\section{Series-resistance law for regrowth after pulsed-laser melting}

\subsection{Geometry, conventions and result}

A germanium film of thickness $d$ lies on a silicon nitride layer of thickness $w$ over a silicon substrate. The coordinate $x$ points upwards, with the silicon at $x<0$, the nitride at $0<x<w$ and the film at $w<x<w+d$. A laser pulse has melted the film and has ended at time $t=0$. From then on a planar front moves upwards from the bottom of the film, where a solid seed of vanishing thickness is taken to be present. The front lies at $x=w+s(t)$, and its velocity $v=\mathrm{d}s/\mathrm{d}t$ is positive for freezing. Heat flow is one-dimensional and obeys Fourier's law. The flux $j=k\,\partial T/\partial x$, with $k$ the local thermal conductivity, is counted positive downwards.

Solid and liquid are given the same mass density $\rho$, so that freezing drives no flow. With $L$ the latent heat per unit mass, $\rho L$ is the heat released per unit volume of freezing germanium. The symbol $K$ denotes the conductivity of the nitride. The front, at temperature $T_i$, obeys the linear kinetic law
\begin{equation}
v=M\,(T_m-T_i),
\label{eq:kin}
\end{equation}
where $T_m$ is the melting temperature and $M$ the interface mobility. The free surface is adiabatic, and temperature and flux are continuous across both faces of the nitride. The silicon is a sink that holds $T(0,t)=T_0<T_m$, and we write $\Delta T=T_m-T_0$. All material coefficients are positive constants.

The result to be derived is that the quasi-steady velocity of a front cooled through the nitride is
\begin{equation}
v_0=\frac{T_m-T_0}{1/M+\rho L w/K}=\frac{M\,\Delta T}{1+\Lambda},
\qquad
\Lambda=\frac{\rho L M w}{K}.
\label{eq:law}
\end{equation}
The first route obtains it from a balance of steady fluxes. The second solves the time-dependent problem without presupposing a steady profile and finds $v_0$ as the constant term of the solution.

\subsection{First route: steady flux balance}

In this route no part of the film or the nitride stores sensible heat. The heat equation then reduces to $\partial j/\partial x=0$ in the nitride, in the regrown solid and in the liquid, and the temperature profile follows the front without delay. The regrown solid has the conductivity $K_s$.

The flux vanishes at the free surface and therefore throughout the liquid, which is uniform at $T_i$. In a time $\mathrm{d}t$ the front releases the heat $\rho L v\,\mathrm{d}t$ per unit area. Conservation of energy at the front, the Stefan condition, equates the rate of release to the downward flux just below the front minus that just above it. The latter is zero, so
\begin{equation}
j=\rho L v, \qquad 0<x<w+s.
\label{eq:stefan}
\end{equation}
Integrating Fourier's law upwards from the sink gives
\begin{equation}
T(x)=T_0+
\begin{cases}
jx/K, & 0\le x\le w,\\
jw/K+j(x-w)/K_s, & w\le x\le w+s.
\end{cases}
\end{equation}
At the front this profile and Eq.~\eqref{eq:stefan} fix the temperature drop spent on conduction, while Eq.~\eqref{eq:kin} fixes the drop spent on moving the interface:
\begin{equation}
T_i-T_0=\rho L v\left(\frac{w}{K}+\frac{s}{K_s}\right),
\qquad
T_m-T_i=\frac{v}{M}.
\label{eq:drops}
\end{equation}
Adding the two relations eliminates $T_i$:
\begin{equation}
\Delta T=\rho L v\left(R+\frac{s}{K_s}\right),
\qquad
R=\frac{1}{\rho L M}+\frac{w}{K}.
\label{eq:series}
\end{equation}
The same flux $\rho L v$ thus passes through three thermal resistances in series, each referred to unit area: the kinetic resistance $1/(\rho L M)$, the nitride resistance $w/K$ and the resistance $s/K_s$ of the regrown solid. Solving for the velocity gives
\begin{equation}
v(s)=\frac{\Delta T}{1/M+\rho L w/K+\rho L s/K_s}
=\frac{v_0}{1+s/(K_sR)}.
\label{eq:vs}
\end{equation}
This is Eq.~\eqref{eq:law} at $s=0$, and at every $s$ in the limit $d/(K_sR)\to0$. Integration of $\mathrm{d}t=\mathrm{d}s/v(s)$ across the film yields the regrowth time
\begin{equation}
t_{\mathrm{I}}=\frac{d}{v_0}+\frac{\rho L d^2}{2K_s\,\Delta T}.
\label{eq:tI}
\end{equation}

The number $\Lambda$ is the ratio of the nitride resistance to the kinetic resistance. For $v=v_0$ it divides the available temperature difference according to
\begin{equation}
T_m-T_i=\frac{\Delta T}{1+\Lambda},
\qquad
T_i-T_0=\frac{\Lambda\,\Delta T}{1+\Lambda},
\label{eq:split}
\end{equation}
and logarithmic differentiation of Eq.~\eqref{eq:law} gives the same fractions as sensitivities:
\begin{equation}
\frac{\partial\ln v_0}{\partial\ln M}=\frac{1}{1+\Lambda},
\qquad
\frac{\partial\ln v_0}{\partial\ln K}=\frac{\Lambda}{1+\Lambda}.
\label{eq:sens}
\end{equation}
For $\Lambda\ll1$ regrowth is under kinetic control: $T_i$ tends to $T_0$ and $v_0$ to $v_{\mathrm{kin}}=M\Delta T$. For $\Lambda\gg1$ it is under thermal control: $T_i$ tends to $T_m$ and $v_0$ to $v_{\mathrm{th}}=K\Delta T/(\rho L w)$, which does not contain $M$. Since $1/v_0=1/v_{\mathrm{kin}}+1/v_{\mathrm{th}}$, the velocity lies below both limiting values. The two resistances are equal at the nitride thickness $w_\times=K/(\rho L M)$.

\subsection{Second route: poles of the transient problem}

In this route the nitride has a heat capacity $C$ per unit volume and the film a heat capacity $C_f$ per unit volume, the same in both phases. The film is taken to be isothermal, so that $T_i(t)=T(w,t)$. The heat equation in the nitride and the energy balance of the whole film are
\begin{equation}
C\,\frac{\partial T}{\partial t}=K\,\frac{\partial^2T}{\partial x^2},
\qquad
C_f d\,\frac{\mathrm{d}T_i}{\mathrm{d}t}
=\rho L M\,(T_m-T_i)-K\left.\frac{\partial T}{\partial x}\right|_{x=w}.
\end{equation}
At $t=0$ the film is at $T_m$ and the nitride at $T_0$. The equations do not contain $s$, so they can be solved for all $t>0$, and the solution describes the film until $s$ reaches $d$.

Introduce
\begin{equation}
\xi=\frac{x}{w},\quad
\tau=\frac{t}{t_D},\quad
t_D=\frac{Cw^2}{K},\quad
\theta=\frac{T-T_0}{\Delta T},\quad
\gamma=\frac{C_f d}{Cw}.
\end{equation}
With $\theta_i(\tau)=\theta(1,\tau)$ the problem becomes
\begin{equation}
\partial_\tau\theta=\partial_\xi^2\theta,
\qquad
\theta(0,\tau)=0,
\qquad
\gamma\,\frac{\mathrm{d}\theta_i}{\mathrm{d}\tau}
=\Lambda(1-\theta_i)-\partial_\xi\theta(1,\tau),
\label{eq:scaled}
\end{equation}
and the reduced velocity is $u=v/(M\Delta T)=1-\theta_i$.

Let a hat denote the Laplace transform in $\tau$, with variable $p=q^2$. In the nitride $\partial_\xi^2\hat\theta=p\hat\theta$, and the solution that vanishes at the sink is $\hat\theta=\hat\theta_i\,\varphi(\xi)$ with $\varphi=\sinh(q\xi)/\sinh q$. Its slope at the film is $g\hat\theta_i$, where $g(p)=q\coth q$. Because $\theta_i(0)=1$, the film balance transforms into
\begin{equation}
\gamma\,(p\hat\theta_i-1)=\Lambda\left(\frac1p-\hat\theta_i\right)-g\,\hat\theta_i.
\end{equation}
Solving for $\hat\theta_i$ and forming $\hat u=1/p-\hat\theta_i$ gives
\begin{equation}
\hat\theta_i=\frac{\gamma+\Lambda/p}{G(p)},
\qquad
\hat u=\frac{g(p)}{p\,G(p)},
\qquad
G(p)=\gamma p+\Lambda+g(p).
\label{eq:uhat}
\end{equation}
The function $g$ is even in $q$, so $\hat u$ is meromorphic in $p$ and has no branch cut. The poles of $g$ cancel between numerator and denominator, which leaves $p=0$ and the zeros of $G$ as the poles of $\hat u$. From $g=1+p/3+O(p^2)$ we find, near the origin,
\begin{equation}
\hat u=\frac{1}{(1+\Lambda)\,p}+\frac{\Lambda/3-\gamma}{(1+\Lambda)^2}+O(p).
\label{eq:laurent}
\end{equation}

At a zero of $G$ the function $\varphi$ satisfies $\varphi''=p\varphi$, $\varphi(0)=0$, $\varphi(1)=1$ and $\varphi'(1)=-(\gamma p+\Lambda)$. Multiplying the differential equation by the complex conjugate of $\varphi$ and integrating by parts gives
\begin{equation}
p=-\frac{\Lambda+\int_0^1|\varphi'|^2\,\mathrm{d}\xi}{\gamma+\int_0^1|\varphi|^2\,\mathrm{d}\xi}.
\end{equation}
Every zero is therefore real and negative. Writing $p=-\mu_n^2$ with $\mu_n>0$ turns $G=0$ into
\begin{equation}
\mu_n\cot\mu_n+\Lambda-\gamma\mu_n^2=0.
\label{eq:roots}
\end{equation}
The left side decreases monotonically from positive values to $-\infty$ on each interval $(n-1)\pi<\mu<n\pi$, so each interval, $n=1,2,\dots$, contains one root.

To evaluate the residues, use $\mathrm{d}g/\mathrm{d}p=(g-g^2+p)/(2p)$ and note that $g=-b_n$ at the $n$th zero, with $b_n=\Lambda-\gamma\mu_n^2$. The derivative of $G$ there and the residue $a_n=g/(pG')$ of $\hat u$ are
\begin{equation}
G'=\frac{b_n^2+\Lambda+(1+\gamma)\mu_n^2}{2\mu_n^2}>0,
\qquad
a_n=\frac{2b_n}{b_n^2+\Lambda+(1+\gamma)\mu_n^2}.
\end{equation}
On the circles $|p|=(n+1/2)^2\pi^2$ the factor $\coth q$ is uniformly bounded and $\hat u=O(|p|^{-3/2})$. The inversion contour can thus be closed to the left, and the residue theorem gives
\begin{equation}
v(t)=\frac{M\Delta T}{1+\Lambda}
+M\Delta T\sum_{n=1}^{\infty}a_n\,e^{-\mu_n^2t/t_D}.
\label{eq:vt}
\end{equation}
The constant term is Eq.~\eqref{eq:law}. All other terms decay, the slowest with the time constant $t_1=t_D/\mu_1^2$.

The regrown thickness follows by integration. The sum $\sum_n a_n/\mu_n^2$ that appears is the value at $p=0$ of the transform of the decaying part of $u$, which is the second term of Eq.~\eqref{eq:laurent}. Hence
\begin{equation}
s(t)=v_0\,(t+t_*)-M\Delta T\,t_D\sum_{n=1}^{\infty}\frac{a_n}{\mu_n^2}\,e^{-\mu_n^2t/t_D},
\qquad
t_*=t_D\,\frac{\Lambda/3-\gamma}{1+\Lambda}.
\label{eq:st}
\end{equation}
The positive term of $t_*$ is proportional to $C$ and the negative term to $C_f$. Heat absorbed by the initially cold nitride thus advances the front, and heat given up by the cooling film delays it, but neither changes the limiting velocity.

That velocity is also independent of the initial temperatures. The difference $\delta$ of two solutions obeys Eq.~\eqref{eq:scaled} with $\Lambda(1-\theta_i)$ replaced by $-\Lambda\delta_i$. For $E=\int_0^1\delta^2\,\mathrm{d}\xi+\gamma\delta_i^2$, integration by parts gives
\begin{equation}
\frac{\mathrm{d}E}{\mathrm{d}\tau}
=-2\int_0^1(\partial_\xi\delta)^2\,\mathrm{d}\xi-2\Lambda\delta_i^2
\le-\frac{2E}{1+\gamma}.
\end{equation}
The last step uses $\delta^2\le\int_0^1(\partial_\xi\delta)^2\,\mathrm{d}\xi$, which follows from $\delta(0,\tau)=0$ and the Cauchy--Schwarz inequality. Thus $E$, and with it the difference between the two velocities, tends to zero.

\subsection{What each route assumes}

\paragraph{Shared premises.}
Both routes assume a single planar front present from $t=0$, the linear law \eqref{eq:kin}, Fourier conduction with constant coefficients, equal densities of the two phases, an adiabatic free surface, contacts without thermal resistance and a sink at fixed $T_0$.

For a numerical example take $w=200$~nm, $d=300$~nm and $T_0=300$~K. The following round values are assumed parameters of a model stack: $T_m=1200$~K, $\rho L=2500$~J\,cm$^{-3}$, $M=0.05$~m\,s$^{-1}$\,K$^{-1}$, $K=1$~W\,m$^{-1}$\,K$^{-1}$, $C=2$~J\,cm$^{-3}$\,K$^{-1}$ and $C_f=2$~J\,cm$^{-3}$\,K$^{-1}$. All numbers below are results for this model. Equation~\eqref{eq:law} gives $\Lambda=25$ and $v_0=1.73$~m\,s$^{-1}$, against $v_{\mathrm{kin}}=45$~m\,s$^{-1}$ and $v_{\mathrm{th}}=1.80$~m\,s$^{-1}$. The stack is under thermal control, with $w_\times=8.0$~nm and an interface undercooling of 34.6~K.

The plot below shows $v_0$ and its two limits against the nitride thickness $w$ on logarithmic axes, for $\Delta T=900$~K and with $M$, $K$ and $\rho L$ held at the values above. The velocity approaches the constant $v_{\mathrm{kin}}$ for $w\ll w_\times$ and $v_{\mathrm{th}}\propto1/w$ for $w\gg w_\times$, and at $w_\times$, where the two limits cross, it is half of either. The model stack, at $w=200$~nm, lies well on the thermal side, with $v_0$ only 3.8\,\% below $v_{\mathrm{th}}$.

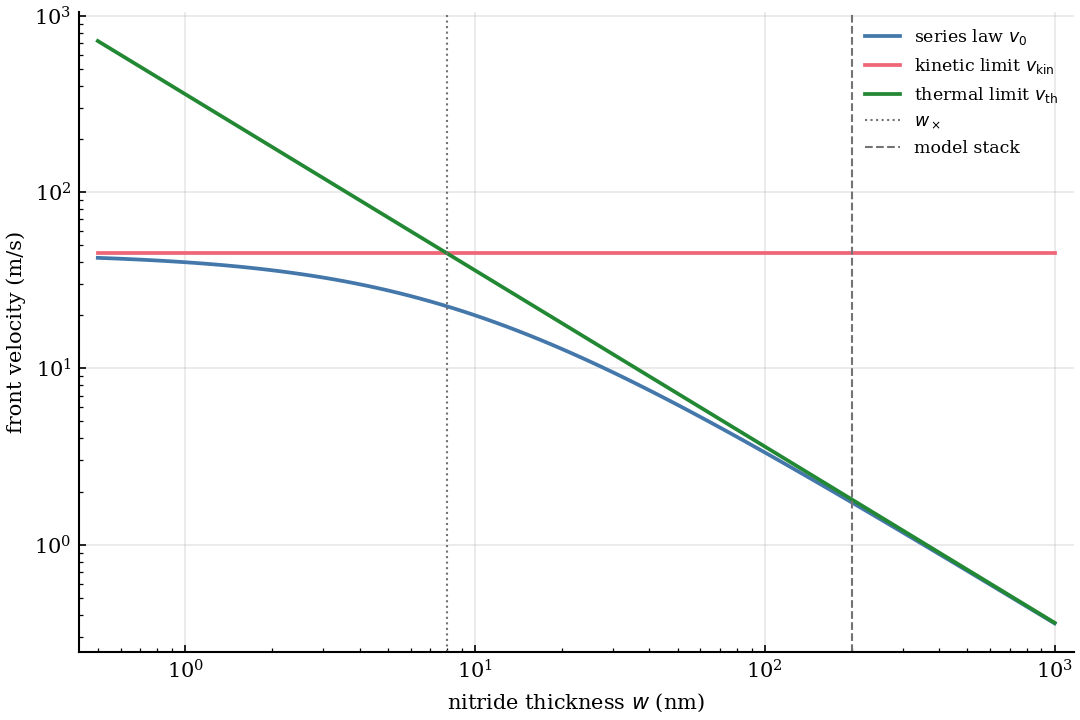

\paragraph{First route.}
The flux balance assumes that no sensible heat is stored, so the steady profile is one of its premises. It needs no initial temperatures and allows a finite conductivity of the regrown solid. To reach Eq.~\eqref{eq:law} for the whole film it requires in addition $d/K_s\ll R$. We take for $K_s$ the compiled value for germanium, 58~W\,m$^{-1}$\,K$^{-1}$ (Ioffe Institute, temperature not stated), and assume that it applies at the temperatures of the model. By Eq.~\eqref{eq:vs} the velocity at $s=d$ is then 2.4\,\% below $v_0$. Equation~\eqref{eq:tI} gives $t_{\mathrm{I}}=175.5$~ns, against $d/v_0=173.3$~ns.

\paragraph{Second route.}
The transient solution assumes an isothermal film with the same heat capacity in both phases. It allows heat storage in film and nitride, and the steady state is one of its results. The front attains $v_0$ if the decaying terms of Eq.~\eqref{eq:vt} have died away before the liquid is used up. In the model $\gamma=1.5$, $t_D=80$~ns, $\mu_1=2.91$ and $t_1=9.45$~ns. The slowest term has fallen to one per cent of $v_0$ at $t=54.6$~ns, when 131~nm of the film has regrown. By Eq.~\eqref{eq:st}, with $t_*=21.0$~ns, freezing ends at $t=152$~ns. The law therefore gives the velocity during the later part of regrowth, while $d/v_0$ exceeds the total duration by $t_*$. If $C$ and $C_f$ tend to zero at fixed $\gamma$, then $t_1$ and $t_*$ vanish, and the second route coincides with the first taken at $K_s\to\infty$.

\paragraph{The sink.}
In this common limit the premise of a fixed $T_0$ can be examined by replacing the sink with a half-space of conductivity $K_b$ and heat capacity $C_b$ per unit volume, initially at $T_0$. Let a tilde denote the Laplace transform in $t$, with variable $\sigma$. The transformed temperature rise in the substrate varies as $\exp(x\sqrt{\sigma C_b/K_b})$, so its surface value is $\tilde\jmath/\sqrt{K_bC_b\sigma}$. This drop adds to that across $R$:
\begin{equation}
\frac{\Delta T}{\sigma}=\tilde\jmath\left(R+\frac{1}{\sqrt{K_bC_b\sigma}}\right),
\qquad
\tilde v=\frac{v_0}{\sigma+\sqrt{\sigma/t_b}},
\qquad
t_b=K_bC_bR^2.
\end{equation}
The inverse transform is
\begin{equation}
v(t)=v_0\,e^{t/t_b}\,\mathrm{erfc}\sqrt{t/t_b},
\end{equation}
so the substrate acts as a fixed sink for $t\ll t_b$. We take for $K_b$ the compiled value for silicon, 130~W\,m$^{-1}$\,K$^{-1}$ (Ioffe Institute, temperature not stated), again as a constant, and assume $C_b=2$~J\,cm$^{-3}$\,K$^{-1}$. At $t=d/v_0$ the ratio $t/t_b$ is 0.0154, and the velocity is 13\,\% below $v_0$. In the model, warming of the substrate thus lowers the late velocity more than the resistance of the regrown solid does.

Each of the three departures from Eq.~\eqref{eq:law} has been derived with the other two absent. Taken alone, they vanish in the limits $d/(K_sR)\to0$, $t/t_1\to\infty$ and $t/t_b\to0$, respectively.